# Edge-placement error of grey pixels in maskless writing

A maskless writer addresses a grid of pixels of pitch $d$. To place an edge a fraction $g$ of the way across a pixel, it can expose the whole pixel with the fraction $g$ of the full dose. Such a grey pixel delivers the intended total dose, but part of that dose lands on the wrong side of the intended edge. We derive how far the printed contour moves as a result, and which grey level puts it back.

## 1. Premises and conventions

1. **Pixels.** Square pixels of side $d$ tile the plane. Each is programmed to a uniform value between 0 and 1, in units of the full dose $E_0$.
2. **Incoherent addition.** Doses from different points of the pattern add. The delivered dose is therefore the programmed pattern convolved with the spot, the image of a single point.
3. **Gaussian spot.** The spot is a normalised circular Gaussian with standard deviation $s$ along each axis, the same everywhere in the field.
4. **Threshold resist.** The printed contour lies where the dose equals a threshold $E_{\mathrm{th}}$. The relative threshold $t=E_{\mathrm{th}}/E_0$ satisfies $0<t<1$.
5. **Isolated straight edge.** The edge runs along a pixel column, with full exposure on one side and none on the other.
6. **Fine grid.** The series below are expansions in $\varepsilon=d/s\ll1$ at fixed $t$. Relations written without a remainder or an approximation sign do not need this premise.

The coordinate $X$ runs perpendicular to the edge. Its origin is the ideal edge, and it increases towards the unexposed side. A positive contour shift thus enlarges the exposed area.

We use the standard Gaussian and its tail integral,

$$
\varphi(y)=\frac{e^{-y^2/2}}{\sqrt{2\pi}},\qquad
Q(y)=\int_y^\infty\varphi(u)\,du=\frac12\operatorname{erfc}\frac{y}{\sqrt2}.
$$

Since $\varphi'=-y\varphi$, the first three derivatives of $Q$ are

$$
Q'=-\varphi,\qquad Q''=y\,\varphi,\qquad Q'''=(1-y^2)\,\varphi. \tag{1}
$$

The pattern does not vary along the edge, so the spot integrates to one in that direction. A programmed pattern $p(X)$ then gives the relative dose

$$
D(X)=\int_{-\infty}^{\infty}p(u)\,\frac1s\,\varphi\!\left(\frac{X-u}{s}\right)du. \tag{2}
$$

## 2. The ideal edge

The ideal pattern is $p=1$ for $X<0$ and $p=0$ for $X>0$. Substituting $y=(X-u)/s$ in (2) gives

$$
D_0(X)=Q(X/s).
$$

This profile falls strictly from 1 to 0, so it crosses the threshold once. Call the crossing point $x$ and its scaled value $z$:

$$
Q(z)=t,\qquad x=zs. \tag{3}
$$

The length $x$ is the signed distance of the contour from the ideal edge. Because $Q(0)=1/2$, it is positive for $t<1/2$ and negative for $t>1/2$. This offset exists without any grid. The error we seek is the additional displacement caused by the grey pixel.

## 3. The grey edge as a sum of two sharp edges

The pixel cut by the ideal edge extends from $X=-gd$ to $X=(1-g)d$, with $0\le g\le1$. The grey pattern equals 1 to the left of this pixel, $g$ inside it and 0 to its right.

Now add two sharp edges, one of height $1-g$ at the left pixel boundary and one of height $g$ at the right boundary. Their sum is 1 on the left, $g$ between the boundaries and 0 on the right, which is the grey pattern. Equation (2) is linear, so with $y=X/s$ the dose is

$$
D_g(X)=(1-g)\,Q(y+g\varepsilon)+g\,Q\big(y-(1-g)\varepsilon\big). \tag{4}
$$

This profile also falls strictly from 1 to 0 and has a single contour. We define the **edge-placement error** $\delta$ by

$$
D_g(x+\delta)=t=D_0(x). \tag{5}
$$

For $g=0$ or $g=1$, equation (4) reduces to $D_0$. An edge on the grid has $\delta=0$.

## 4. Expansion of the dose

In units of $d$, the two sharp edges sit at $-g$ and $1-g$, with weights $1-g$ and $g$. The moments of these positions are

$$
m_n=(1-g)(-g)^n+g(1-g)^n.
$$

The weights add to $m_0=1$, and the next three moments are

$$
\begin{aligned}
m_1&=-g(1-g)+g(1-g)=0,\\
m_2&=g(1-g)\,[g+(1-g)]=g(1-g),\\
m_3&=g(1-g)\,[(1-g)^2-g^2]=g(1-g)(1-2g).
\end{aligned}
$$

Expand both terms of (4) about $y$ by Taylor's theorem. The term of order $n$ is $(-\varepsilon)^n m_nQ^{(n)}(y)/n!$. With the derivatives (1),

$$
D_g=Q(y)+\varphi(y)\left[\frac{\varepsilon^2m_2}{2}\,y+\frac{\varepsilon^3m_3}{6}\,(y^2-1)\right]+O(\varepsilon^4). \tag{6}
$$

There is no first-order term, because $m_1=0$: the weighted mean position of the two sharp edges is the ideal edge. This is why a grey level can place an edge between grid lines.

The second-order term is odd in $y$. It adds dose on the unexposed side and removes dose on the exposed side, which flattens the profile.

## 5. From dose error to contour shift

Write $\delta=s\eta$ and evaluate (6) at $y=z+\eta$. At $\varepsilon=0$ the solution of (5) is $\eta=0$, and the slope there is $-\varphi(z)\neq0$. By the implicit function theorem, $\eta$ is a smooth function of $\varepsilon$. Since (6) has no first-order term, $\eta$ is of order $\varepsilon^2$.

Two simplifications follow. First, $Q(z+\eta)=Q(z)-\varphi(z)\eta+O(\varepsilon^4)$. Second, replacing $z+\eta$ by $z$ in the correction term of (6) changes it by $O(\varepsilon^4)$. Condition (5) becomes

$$
Q(z)-\varphi(z)\,\eta+\varphi(z)\left[\frac{\varepsilon^2m_2}{2}\,z+\frac{\varepsilon^3m_3}{6}\,(z^2-1)\right]+O(\varepsilon^4)=Q(z).
$$

Cancel $Q(z)$, divide by $\varphi(z)$ and multiply by $s$:

$$
\delta=\frac{g(1-g)\,d^2\,x}{2s^2}+\frac{g(1-g)(1-2g)\,d^3}{6s^2}\left(\frac{x^2}{s^2}-1\right)+O(s\varepsilon^4). \tag{7}
$$

For $x\neq0$ the leading term is the result:

$$
\boxed{\;\delta\approx\frac{d^2\,g(1-g)\,x}{2s^2}\;} \tag{8}
$$

It has the sign of $x$. The contour therefore moves **away from the ideal edge**, by the distance $d^2g(1-g)|x|/(2s^2)$.

### Range of validity

Equation (8) rests on premises 1 to 6. The ratio of the cubic term in (7) to the leading term is $\varepsilon(1-2g)(z^2-1)/(3z)$. Since $|1-2g|\le1$, its magnitude is at most

$$
r=\frac{\varepsilon\,|z^2-1|}{3|z|}. \tag{9}
$$

The leading term dominates the cubic one when $r\ll1$. A sufficient condition is $d\ll|x|\ll s^2/d$.

At the half-dose threshold, $x=0$, the leading term vanishes and the cubic term takes over:

$$
\delta\approx-\frac{g(1-g)(1-2g)\,d^3}{6s^2}.
$$

The derivative of $g(1-g)(1-2g)$ is $1-6g+6g^2$, which vanishes at $g=\tfrac12\mp\tfrac{1}{2\sqrt3}$. The product takes the values $\pm1/(6\sqrt3)$ there, so

$$
|\delta|_{\max}\approx\frac{d^3}{36\sqrt3\,s^2}\qquad(x=0). \tag{10}
$$

## 6. Consequences for the writer

### Worst case

The factor $g(1-g)$ peaks at $g=1/2$ with the value $1/4$. Equation (8) then gives

$$
|\delta|_{\max}\approx\frac{d^2|x|}{8s^2}. \tag{11}
$$

At fixed spot and threshold, halving the pitch divides this error by four. The error varies with the position of the edge on the grid, so a constant bias cannot cancel it for all $g$.

### Loss of dose slope

Equation (5) holds for every threshold, so we may differentiate it with respect to $x$:

$$
D_g'(x+\delta)\left(1+\frac{\partial\delta}{\partial x}\right)=D_0'(x).
$$

Inserting (7) gives

$$
\frac{D_g'(x+\delta)}{D_0'(x)}=1-\frac{g(1-g)\,d^2}{2s^2}+O(\varepsilon^3). \tag{12}
$$

A small dose change moves a contour in inverse proportion to the slope. To this order, a grey edge is therefore more sensitive to dose than an edge on the grid, even at $x=0$.

### Corrected grey level

Keep the pixel boundaries fixed, but give the pixel a dose $g^*$ instead of $g$. The weights in (4) become $1-g^*$ and $g^*$. Requiring the contour to pass through $x$ gives

$$
(1-g^*)\,Q(z+g\varepsilon)+g^*\,Q\big(z-(1-g)\varepsilon\big)=Q(z).
$$

This condition is linear in $g^*$, and its solution is

$$
g^*=\frac{Q(z)-Q(z+g\varepsilon)}{Q\big(z-(1-g)\varepsilon\big)-Q(z+g\varepsilon)}. \tag{13}
$$

Because $Q$ decreases, $g^*$ lies between 0 and 1 and is an allowed dose.

Subtracting $g$ from (13) turns the numerator into $Q(z)-D_g(x)$. By (6), this equals $-\varepsilon^2m_2z\varphi(z)/2$ to leading order, while the denominator is $\varepsilon\varphi(z)$ to leading order. Hence

$$
g^*=g-\frac{g(1-g)\,d\,x}{2s^2}+O(\varepsilon^2).
$$

The correction depends on $x$, so a table of corrected grey levels belongs to one value of the relative threshold $t$.

### Finite number of grey levels

A small change $\Delta g^*$ alters the dose at the contour by $\Delta g^*$ times the denominator of (13), or about $\varepsilon\varphi(z)\Delta g^*$. Dividing by the slope magnitude $\varphi(z)/s$ gives a shift of about $d\,\Delta g^*$.

If the dose is set in $N$ equal steps, rounding changes $g^*$ by at most $1/(2N)$. To leading order, the rounding error of the contour is then at most $d/(2N)$.

## 7. Illustration: direct imaging of a redistribution layer

Consider a model writer that exposes the edge of a redistribution-layer trace at a wavelength of 355 nm. The optics enter the formulas through $s$. We assume a pixel pitch $d$ of 500 nm, a spot standard deviation $s$ of 1000 nm, a relative threshold $t$ of 0.25 and a dose scale of 64 equal steps. All results below belong to this model.

Here $\varepsilon$ is 0.50. Equation (3) gives $z$ = 0.674, so the contour of the ideal edge lies 674 nm outside that edge. The ratio $r$ of (9) is 0.13.

The table compares the series with the numerical root of (5), which uses the unexpanded dose (4). Its last column is the corrected grey level.

| $g$ | $\delta$ from (8), nm | $\delta$ from (7), nm | $\delta$ from (5), nm | $g^*$ from (13) |
|---|---|---|---|---|
| 0.25 | 15.8 | 14.7 | 14.7 | 0.223 |
| 0.5 | 21.1 | 21.1 | 21.3 | 0.458 |
| 0.75 | 15.8 | 16.9 | 16.8 | 0.714 |

In all three rows, (8) is within a tenth of the numerical root, and (7) is within half a nanometre of it. The cubic term changes sign at $g=1/2$, which makes the first and third rows differ.

The leading term (8) and the series (7) are compared with the numerical root of (5) for every edge position $g$ in the plot, at $d$ = 500 nm, $s$ = 1000 nm and $t$ = 0.25. The parabola (8) is symmetric about $g=1/2$, while the cubic term skews the error towards larger $g$ and brings (7) close to the numerical root across the whole pixel. The fourth curve is (7) at $t=1/2$, where only the cubic term remains: the error is much smaller and changes sign at mid-pixel.

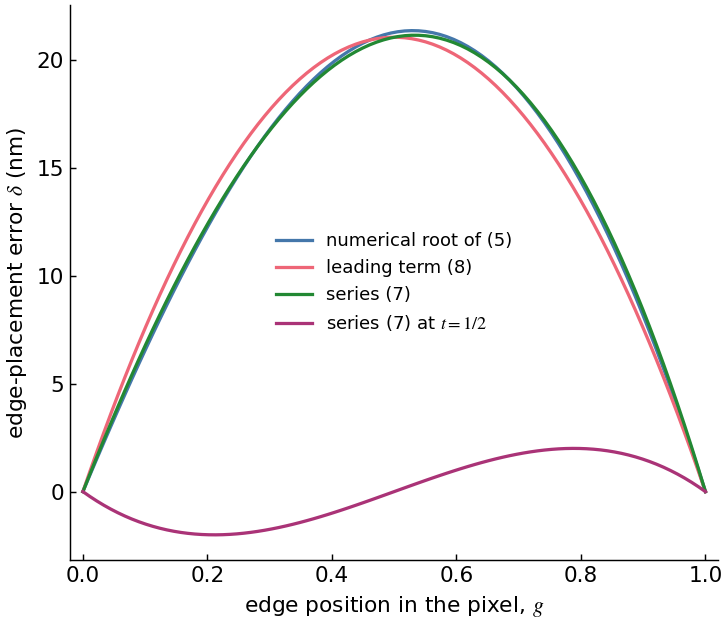

The mid-pixel edge is the worst case (11) of the leading formula, with an error of 21.1 nm. Its dose slope is reduced by 3.1 % according to (12), and by 3.0 % according to the derivative of (4).

Lowering the full dose until $t=1/2$ would bring the worst-case error down to about 2.0 nm, by (10). Alternatively, we keep the dose and correct the grey level. The mid-pixel edge then needs $g^*$ = 0.458, and the nearest available level is step 29 of 64. With that level, the error falls from 21.3 nm to a magnitude of 2.6 nm, within the rounding estimate $d/(2N)$ of 3.9 nm.